\section*{Threshold flux for ultraviolet screening of a 4H-SiC drift layer}

\subsection*{Problem}

An oxide-passivated 4H-SiC layer is illuminated steadily and uniformly with light of vacuum wavelength 355~nm. The light creates electron--hole pairs, and their recombination can drive the expansion of a stacking fault from a basal-plane dislocation. In the model used here, expansion starts where the excess pair density $n$ reaches a threshold $n_{\mathrm{th}}$. Find the photon flux that brings a dislocation segment at depth $d$ to this threshold.

The band gap of 4H-SiC is 3.26~eV (compiled value, Deguchi 2016). The segment lies at $d=$ 10~\textmu m. The other data are assumed parameters of a model layer:
\begin{itemize}
\item absorption coefficient $\alpha=$ 200~cm$^{-1}$;
\item ambipolar diffusion coefficient $D=$ 4~cm$^2$/s;
\item excess-carrier lifetime $\tau=$ 10⁻⁶~s;
\item surface recombination velocity $S=$ 100~cm/s under the oxide;
\item threshold density $n_{\mathrm{th}}=$ 10¹⁶~cm$^{-3}$;
\item reflectance of the oxide-covered surface $R=$ 0.15, with no absorption in the oxide.
\end{itemize}

(a) Derive $n(x)$. (b) Calculate the threshold flux and the incident irradiance. (c) Decide whether the whole range from the surface to $d$ reaches the threshold at this flux. (d) Repeat the flux calculation for a poorly passivated surface with an assumed $S=$ 10⁵~cm/s.

\subsection*{Premises and conventions}

The depth $x$ is zero at the oxide interface and increases into the semiconductor. The flux $N$ counts the photons that enter the semiconductor per unit area and time. The layer is a uniform half-space, so all of these photons are absorbed in it. Each one creates one pair. Excess electrons and holes have the same density $n$, the net electric current is zero, and $\alpha$, $D$, $\tau$ and $S$ are constants.

The photon energy is
\begin{equation}
E_{\mathrm{ph}}=\frac{hc}{\lambda}=3.49\ \mathrm{eV}.
\end{equation}
It exceeds the band gap but is less than twice the gap. A photon therefore carries enough energy for one pair and too little for two.

\subsection*{(a) Carrier density}

Absorption reduces the photon flux to $Ne^{-\alpha x}$ at depth $x$, so the generation rate per unit volume is $\alpha Ne^{-\alpha x}$. In steady state, diffusion, recombination and generation balance:
\begin{equation}
D\frac{d^2n}{dx^2}-\frac{n}{\tau}+\alpha N e^{-\alpha x}=0 .
\label{eq:balance}
\end{equation}
Pairs that diffuse to the surface recombine there, and the density stays bounded at large depth:
\begin{equation}
D\left.\frac{dn}{dx}\right|_{x=0}=S\,n(0),\qquad n(x)\ \text{bounded as}\ x\to\infty .
\label{eq:bc}
\end{equation}

Define the diffusion length $L=\sqrt{D\tau}$ and take $\alpha L\neq1$. Inserting the trial function $Ae^{-\alpha x}$ into \eqref{eq:balance} gives
\begin{equation}
A\left(\frac1\tau-\alpha^2D\right)=\alpha N
\quad\Longrightarrow\quad
A=\frac{\alpha N\tau}{1-\alpha^2L^2}.
\end{equation}
The homogeneous equation has the solutions $e^{x/L}$ and $e^{-x/L}$. The first is unbounded and drops out, which leaves $n=Ae^{-\alpha x}+Be^{-x/L}$. The surface condition then reads
\begin{equation}
-D\left(\alpha A+\frac{B}{L}\right)=S(A+B)
\quad\Longrightarrow\quad
B=-KA,\qquad K=\frac{S+\alpha D}{S+D/L}.
\end{equation}
The density is therefore
\begin{equation}
n(x)=\frac{\alpha N\tau}{1-\alpha^2L^2}
\left[e^{-\alpha x}-K e^{-x/L}\right].
\label{eq:n}
\end{equation}
At the surface, $L^2=D\tau$ simplifies this to
\begin{equation}
n(0)=\frac{\alpha L}{1+\alpha L}\,\frac{N}{S+D/L}.
\label{eq:n0}
\end{equation}

\subsection*{(b) Threshold flux and irradiance}

Setting $n(d)=n_{\mathrm{th}}$ in \eqref{eq:n} and solving for the flux gives
\begin{equation}
N_{\mathrm{th}}=
\frac{n_{\mathrm{th}}\,(1-\alpha^2L^2)}
{\alpha\tau\left[e^{-\alpha d}-K e^{-d/L}\right]} .
\label{eq:nth}
\end{equation}

The diffusion length and the diffusion velocity are
\begin{equation}
L=\sqrt{D\tau}=20\ \mu\mathrm{m},\qquad
\frac{D}{L}=2000\ \mathrm{cm/s}.
\end{equation}
The dimensionless groups follow as $\alpha L=$ 0.400 and $K=$ 0.429. With $\alpha d=$ 0.200 and $d/L=$ 0.500, the bracket is
\begin{equation}
e^{-\alpha d}-Ke^{-d/L}=0.819-0.260=0.559.
\end{equation}
The prefactor per unit flux is
\begin{equation}
\frac{\alpha\tau}{1-\alpha^2L^2}=2.38 \times 10^{-4}\ \mathrm{s/cm}.
\end{equation}
Dividing $n_{\mathrm{th}}$, in cm$^{-3}$, by this prefactor and the bracket gives a flux in cm$^{-2}$\,s$^{-1}$:
\begin{equation}
N_{\mathrm{th}}=7.52 \times 10^{19}\ \mathrm{cm^{-2}\,s^{-1}} .
\end{equation}

A fraction $1-R$ of the incident photons enters the semiconductor. The incident irradiance at threshold is therefore
\begin{equation}
I_{\mathrm{th}}=\frac{N_{\mathrm{th}}E_{\mathrm{ph}}}{1-R}
=49.5\ \mathrm{W/cm^2}.
\end{equation}

The share of pairs lost at the surface follows from \eqref{eq:n0}:
\begin{equation}
\frac{S\,n(0)}{N}=\frac{\alpha L}{1+\alpha L}\,\frac{S}{S+D/L}=0.0136.
\end{equation}
The remaining pairs recombine inside the layer. This share is small because $S$ is less than one tenth of $D/L$.

\subsection*{(c) Is the whole depth range above threshold?}

By \eqref{eq:bc}, the density rises with depth at the surface, since $S\,n(0)>0$. Its slope vanishes where $\alpha e^{-\alpha x}=(K/L)e^{-x/L}$, which has the single solution
\begin{equation}
x_{\mathrm m}=\frac{L}{1-\alpha L}\ln\frac{K}{\alpha L}
=2.30\ \mu\mathrm{m}.
\end{equation}
The density therefore rises up to $x_{\mathrm m}$ and falls beyond it. Its smallest value between the surface and $d$ must lie at one of the two ends.

At $x=d$ the density equals $n_{\mathrm{th}}$ by construction. At the surface, \eqref{eq:n0} with $N=N_{\mathrm{th}}$ gives
\begin{equation}
n(0)=1.02 \times 10^{16}\ \mathrm{cm^{-3}},
\end{equation}
which is above $n_{\mathrm{th}}$. The whole range from the surface to $d$ thus reaches the threshold, and the deep end sets the required flux.

\subsection*{(d) Poorly passivated surface}

For $S=$ 10⁵~cm/s the coefficient becomes $K=$ 0.988, and the bracket in \eqref{eq:nth} falls to 0.219. The other factors are unchanged, so
\begin{equation}
N_{\mathrm{th}}=1.91 \times 10^{20}\ \mathrm{cm^{-2}\,s^{-1}},
\end{equation}
which is 2.55 times the flux for the passivated surface. At this higher flux the surface density is 5.36 × 10¹⁴~cm$^{-3}$, below $n_{\mathrm{th}}$. A segment at depth $d$ is then at threshold while a segment at the surface is not.

Between the surface and $d$, the density stays at or above $n_{\mathrm{th}}$ for the passivated surface, $S=$ 100~cm/s, but reaches it only at $d$ for the poorly passivated one, $S=$ 10⁵~cm/s. The plot shows $n(x)$ from \eqref{eq:n} for both, each at its own flux $N_{\mathrm{th}}$, with $\alpha=$ 200~cm$^{-1}$, $D=$ 4~cm$^2$/s and $\tau=$ 10⁻⁶~s held fixed.

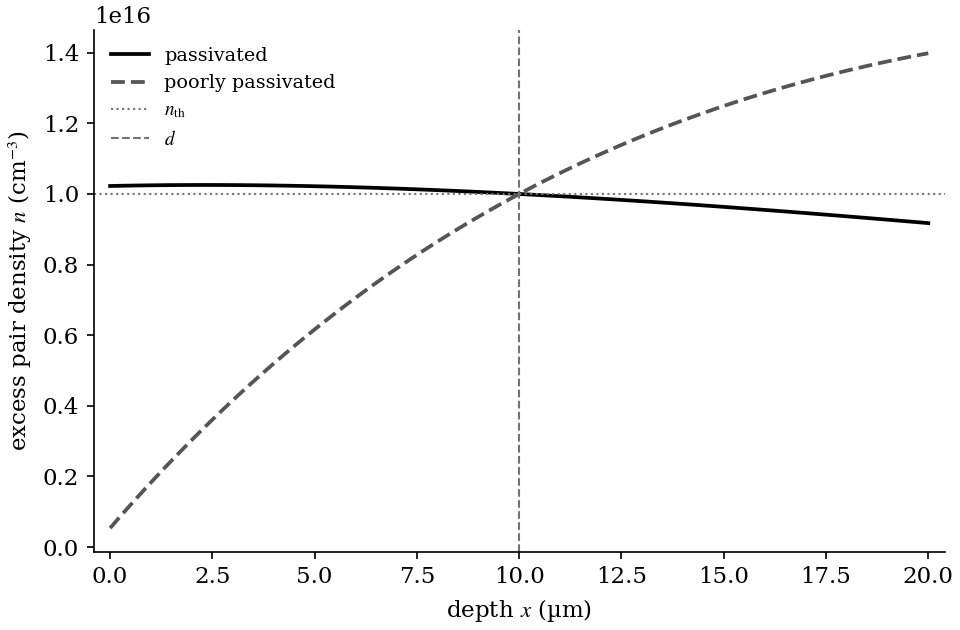

For the whole range from the surface to $d$ to reach the threshold, both \eqref{eq:n} at $x=d$ and \eqref{eq:n0} must give at least $n_{\mathrm{th}}$. In this model, the passivated layer meets both conditions at the flux found in part (b).